\section*{Optimum bitline swing before firing a regenerative sense amplifier}

\paragraph{Statement.} An SRAM cell draws a constant read current $I_r$ from one of two equally precharged bitlines, each of capacitance $C_{BL}$. The bitline difference then grows with the slope $s=I_r/C_{BL}$. When it has reached the swing $\Delta V$, a latch with offset $V_{os}\ge 0$ and regeneration constant $\tau$ is isolated from the bitlines and fired. The decision is complete when the latch difference, counted from the balance point of the latch, equals $V_f$. For $s\tau<V_f$ the time from the start of the read current to the complete decision is least at
\begin{equation}
\Delta V_{opt}=V_{os}+s\tau ,
\label{eq:opt}
\end{equation}
and the least time is
\begin{equation}
t_{min}=\frac{V_{os}}{s}+\tau\left[1+\ln\frac{V_f}{s\tau}\right].
\label{eq:tmin}
\end{equation}
For $I_r=$ 10~$\mu$A, $C_{BL}=$ 100~fF and $\tau=$ 40~ps, with an assumed offset of 25~mV and an assumed final difference $V_f$ of 600~mV, the optimum swing is 29.0~mV and the least time is 490.4~ps.

\paragraph{Conventions.} Time starts at zero when the read current starts. Voltage differences are positive in the direction of the correct decision, so a positive offset opposes that decision. The capacitance $C_{BL}$ includes the latch input connected to the bitline before firing. Isolation and firing take place at the same instant and leave the latch difference unchanged. The latch is linear up to the final difference.

The first three problems supply the two parts of the read time. The fourth proves the optimum, the fifth gives the cost of missing it, the sixth extends it to an array with many offsets, and the seventh puts in numbers.

\subsection*{Problem 1. Growth of the bitline difference}

Both bitlines are precharged to $V_p$. From $t=0$ the cell sinks the constant current $I_r$ from the first bitline, while the second carries no net current. Find the time at which the difference reaches $\Delta V$.

\paragraph{Solution.} The time is
\begin{equation}
t_1=\frac{\Delta V}{s},\qquad s=\frac{I_r}{C_{BL}} .
\label{eq:t1}
\end{equation}

\emph{Proof.} Charge conservation on the first bitline gives $C_{BL}\,dV_1/dt=-I_r$. With $V_1(0)=V_p$ its integral is
\begin{equation}
V_1(t)=V_p-\frac{I_r}{C_{BL}}\,t .
\label{eq:v1}
\end{equation}
The second bitline stays at $V_2=V_p$. The difference $V_2-V_1$ is therefore $st$, and it equals $\Delta V$ at the time in (\ref{eq:t1}).

If unselected cells draw a constant current $I_L<I_r$ from the second bitline, then $V_2=V_p-I_Lt/C_{BL}$. The difference is again linear in time, now with $s=(I_r-I_L)/C_{BL}$. The results below contain the bitline through $s$, so they hold for this case with the reduced slope.

\subsection*{Problem 2. Regeneration constant and offset of the latch}

A latch consists of two cross-coupled inverters. Each has transconductance $g_m$, output conductance $g_o<g_m$ and load capacitance $C_L$. Let $y_1$ and $y_2$ be the deviations of the two nodes from the trip point of the matched latch. Transistor mismatch is represented by a voltage $e$, half of which acts at each inverter input with opposite signs:
\begin{eqnarray}
C_L\frac{dy_1}{dt}&=&-g_m\left(y_2+\frac e2\right)-g_o y_1 ,\label{eq:n1}\\
C_L\frac{dy_2}{dt}&=&-g_m\left(y_1-\frac e2\right)-g_o y_2 .\label{eq:n2}
\end{eqnarray}
Node 1 was connected to the second bitline and node 2 to the first, discharging one. Find the equation of motion of the difference $v=y_1-y_2$.

\paragraph{Solution.} The difference obeys
\begin{equation}
\tau\frac{dv}{dt}=v-V_{os},\qquad
\tau=\frac{C_L}{g_m-g_o},\qquad
V_{os}=\frac{g_m e}{g_m-g_o} .
\label{eq:latch}
\end{equation}

\emph{Proof.} Subtracting (\ref{eq:n2}) from (\ref{eq:n1}) gives
\begin{equation}
C_L\frac{dv}{dt}=g_m v-g_m e-g_o v=(g_m-g_o)\left[v-\frac{g_m e}{g_m-g_o}\right].
\label{eq:sub}
\end{equation}
Division by $g_m-g_o>0$ gives (\ref{eq:latch}).

Adding the two node equations instead removes $e$ and gives
\begin{equation}
C_L\frac{d(y_1+y_2)}{dt}=-(g_m+g_o)(y_1+y_2).
\label{eq:common}
\end{equation}
The sum of the deviations decays and does not enter the equation for $v$. The common level of the bitlines at firing therefore has no influence on the decision within this linear model.

The value $v=V_{os}$ is the balance point: there $dv/dt=0$. Above it $v$ grows, below it $v$ falls. The offset is thus the smallest swing that must be exceeded for a correct decision.

\subsection*{Problem 3. Time spent in the latch}

The latch is fired with $v=\Delta V$. Find the time it needs until $u=v-V_{os}$ equals $V_f$.

\paragraph{Solution.} For $V_{os}<\Delta V\le V_{os}+V_f$ the latch time is
\begin{equation}
t_2=\tau\ln\frac{V_f}{\Delta V-V_{os}} .
\label{eq:t2}
\end{equation}
For $\Delta V>V_{os}+V_f$ the required difference is present at firing, and $t_2=0$.

\emph{Proof.} Since $V_{os}$ is constant, (\ref{eq:latch}) becomes $\tau\,du/dt=u$. For a positive start value $u_0=\Delta V-V_{os}$, separation of variables gives
\begin{equation}
t_2=\int_{u_0}^{V_f}\frac{\tau\,du}{u}=\tau\ln\frac{V_f}{u_0},
\label{eq:sep}
\end{equation}
which is (\ref{eq:t2}). For $u_0=0$ the latch stays at its balance point, and for $u_0<0$ it moves away in the wrong direction. Neither case reaches $V_f$.

Doubling $u_0$ shortens the latch time by $\tau\ln 2$, provided that the doubled value does not exceed $V_f$. The saving is the same for each doubling, while the bitline time needed to produce it doubles from one doubling to the next. This opposition creates an optimum.

\subsection*{Problem 4. The optimum swing}

Find the swing that minimises the total time $T=t_1+t_2$, and the minimum itself. Treat $s\tau<V_f$ first and then $s\tau\ge V_f$.

\paragraph{Solution.} For $s\tau<V_f$ the unique minimum is given by (\ref{eq:opt}) and (\ref{eq:tmin}). For $s\tau\ge V_f$ the minimum lies at $\Delta V=V_{os}+V_f$ and equals $(V_{os}+V_f)/s$.

\emph{Proof.} For $V_{os}<\Delta V\le V_{os}+V_f$, the sum of (\ref{eq:t1}) and (\ref{eq:t2}) is
\begin{equation}
T(\Delta V)=\frac{\Delta V}{s}+\tau\ln\frac{V_f}{\Delta V-V_{os}} .
\label{eq:total}
\end{equation}
Its derivative is
\begin{equation}
\frac{dT}{d\Delta V}=\frac1s-\frac{\tau}{\Delta V-V_{os}}
=\frac{\Delta V-V_{os}-s\tau}{s\,(\Delta V-V_{os})} .
\label{eq:deriv}
\end{equation}
The denominator is positive. The derivative is negative below $V_{os}+s\tau$ and positive above it. For larger swings, $\Delta V>V_{os}+V_f$, the total is $\Delta V/s$, which rises as well. Since $T$ is continuous at the joint, $V_{os}+s\tau$ is the unique minimum over all swings that give a correct decision. Insertion into (\ref{eq:total}) yields
\begin{equation}
T(V_{os}+s\tau)=\frac{V_{os}+s\tau}{s}+\tau\ln\frac{V_f}{s\tau},
\label{eq:insert}
\end{equation}
and this is (\ref{eq:tmin}).

If $s\tau\ge V_f$, the numerator in (\ref{eq:deriv}) is negative for all $\Delta V<V_{os}+V_f$. The total falls up to this swing and rises beyond it, which proves the second case.

The first case has a simple reading in time. The bitline difference crosses the offset at $V_{os}/s$, and the best firing instant is
\begin{equation}
t_{fire}=\frac{\Delta V_{opt}}{s}=\frac{V_{os}}{s}+\tau ,
\label{eq:fire}
\end{equation}
one regeneration constant later. This delay after the crossing depends neither on the read current nor on $V_f$.

A weaker cell lengthens the read. Replacing $s$ by $s/2$ in (\ref{eq:tmin}) and subtracting the original value gives
\begin{equation}
t_{min}(s/2)-t_{min}(s)=\frac{V_{os}}{s}+\tau\ln 2 .
\label{eq:half}
\end{equation}
At the same time the optimum swing falls by $s\tau/2$.

\subsection*{Problem 5. Cost of missing the optimum}

For $s\tau<V_f$, express the excess time $T-t_{min}$ through the ratio $r=(\Delta V-V_{os})/(s\tau)$, with $0<r\le V_f/(s\tau)$. Decide whether firing too early or too late by the same voltage costs more.

\paragraph{Solution.} The excess time is
\begin{equation}
T-t_{min}=\tau\,(r-1-\ln r) .
\label{eq:excess}
\end{equation}
For equal voltage errors on the two sides of the optimum, firing too early costs more.

\emph{Proof.} With $\Delta V=V_{os}+rs\tau$, the total time (\ref{eq:total}) becomes
\begin{equation}
T=\frac{V_{os}}{s}+r\tau+\tau\ln\frac{V_f}{s\tau}-\tau\ln r .
\label{eq:tr}
\end{equation}
Subtraction of (\ref{eq:tmin}) gives (\ref{eq:excess}).

Now compare $r=1-d$ with $r=1+d$, where $0<d<1$ and both ratios lie in the permitted range. The early excess minus the late excess, divided by $\tau$, is
\begin{equation}
G(d)=\ln\frac{1+d}{1-d}-2d,\qquad
\frac{dG}{dd}=\frac{2d^2}{1-d^2}>0 .
\label{eq:asym}
\end{equation}
Since $G(0)=0$, the difference $G(d)$ is positive, which proves the second claim.

The function $r-1-\ln r$ has the derivative $1-1/r$. It falls from infinity to zero on $0<r<1$ and rises from zero for $r>1$. A permitted excess time $\theta>0$ therefore defines two ratios $r_-<1<r_+$ as the roots of
\begin{equation}
r-1-\ln r=\frac{\theta}{\tau} .
\label{eq:window}
\end{equation}
If $r_+\le V_f/(s\tau)$, the permitted swings run from $V_{os}+r_-s\tau$ to $V_{os}+r_+s\tau$.

\subsection*{Problem 6. One firing instant for many latches}

The latches of an array share $s$, $\tau$ and the firing instant. Their offsets $w$ may take any value in $-V_m\le w\le V_m$. Each latch must reach the same output difference $v=D$, where $D-V_m>s\tau$. Find the swing that makes the slowest correct decision as early as possible.

\paragraph{Solution.} The best common swing is $V_m+s\tau$. The slowest decision then takes the time (\ref{eq:tmin}) with $V_{os}=V_m$ and $V_f=D-V_m$.

\emph{Proof.} A swing $\Delta V\le V_m$ is excluded, because by Problem 3 a latch with $w=V_m$ would not decide correctly. For $V_m<\Delta V<D$ a latch with offset $w$ starts at $u_0=\Delta V-w$ and ends at $u=D-w$. Its total time is
\begin{equation}
T_w=\frac{\Delta V}{s}+\tau\ln\frac{D-w}{\Delta V-w} ,
\label{eq:tw}
\end{equation}
with the derivative
\begin{equation}
\frac{\partial T_w}{\partial w}=\frac{\tau\,(D-\Delta V)}{(\Delta V-w)(D-w)}>0 .
\label{eq:dw}
\end{equation}
The slowest latch is the one with $w=V_m$. For $\Delta V\ge D$ all latches need the same total time $\Delta V/s$. In both ranges the slowest time equals the function minimised in Problem 4, with $V_{os}=V_m$ and $V_f=D-V_m$. Its minimum gives the stated swing and time.

\subsection*{Problem 7. A low-voltage cell on a long bitline}

A low-voltage cell supplies $I_r=$ 10~$\mu$A to a bitline of $C_{BL}=$ 100~fF. The latch has $\tau=$ 40~ps. The largest offset to be served is assumed to be $V_{os}=$ 25~mV, and the final difference from the balance point of that latch is assumed to be $V_f=$ 600~mV. Find the optimum swing, the firing instant and the least read time. Find also the swings that cost at most 10~ps more, and the effect of halving the read current.

\paragraph{Solution.} The latch is fired at a swing of 29.0~mV, which is reached after 290.0~ps. The decision is complete after 490.4~ps. These are results of the model with its assumed offset and final difference.

\emph{Calculation.} The slope from (\ref{eq:t1}) is $s=$ 100~mV/ns. During one regeneration constant the bitline difference grows by $s\tau=$ 4.0~mV. This is less than $V_f$, so the first case of Problem 4 applies. Equation (\ref{eq:opt}) gives the swing, and (\ref{eq:fire}) gives the firing instant.

The two terms of (\ref{eq:tmin}) are
\begin{equation}
\frac{V_{os}}{s}=250.0\ \mathrm{ps},\qquad
\tau\left[1+\ln\frac{V_f}{s\tau}\right]=240.4\ \mathrm{ps}.
\label{eq:terms}
\end{equation}
More than half of the least time is spent on overcoming the offset. Since (\ref{eq:tmin}) is linear in $V_{os}$ with coefficient $1/s$, each millivolt removed from the largest offset at fixed $V_f$ saves 10.0~ps.

Equations (\ref{eq:t1}) and (\ref{eq:t2}) give the following comparison of firing swings.

\begin{center}
\begin{tabular}{rrrr}
\hline
Swing (mV) & Bitline time (ps) & Latch time (ps) & Total (ps)\\
\hline
26.0 & 260.0 & 255.9 & 515.9\\
29.0 & 290.0 & 200.4 & 490.4\\
40.0 & 400.0 & 147.6 & 547.6\\
100.0 & 1000.0 & 83.2 & 1083.2\\
\hline
\end{tabular}
\end{center}

The largest swing in the table more than doubles the least read time, although it gives the shortest latch time.

The total time falls steeply just above the offset, passes its minimum at 29.0~mV and then rises more and more like the bitline time alone. The curves show the total $T$ and its parts $t_1$ and $t_2$ against the firing swing, with $s=$ 100~mV/ns, $\tau=$ 40~ps, $V_{os}=$ 25~mV and $V_f=$ 600~mV held fixed.

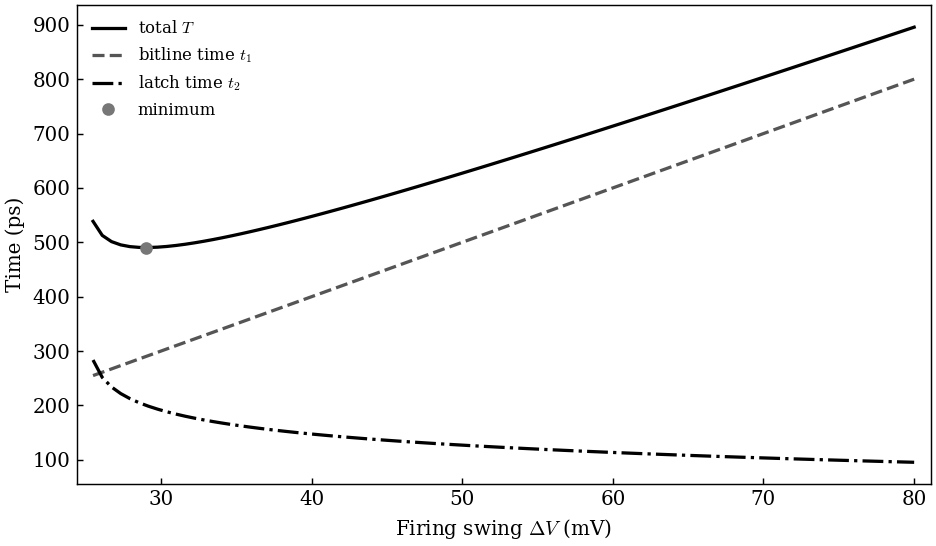

For the permitted excess of 10~ps, the roots of (\ref{eq:window}) are $r_-=$ 0.449 and $r_+=$ 1.88. The permitted swings run from 26.8~mV to 32.5~mV. The lower limit is closer to the optimum than the upper one.

By Problem 6, the same firing instant serves all latches with offsets between $-V_{os}$ and $V_{os}$ that must reach the common difference $D=V_f+V_{os}$. A latch without offset then finishes after 412.8~ps, earlier than the slowest latch.

If the read current is halved and the other data are kept, (\ref{eq:half}) adds 277.7~ps. The new least time is 768.2~ps, at the smaller optimum swing of 27.0~mV.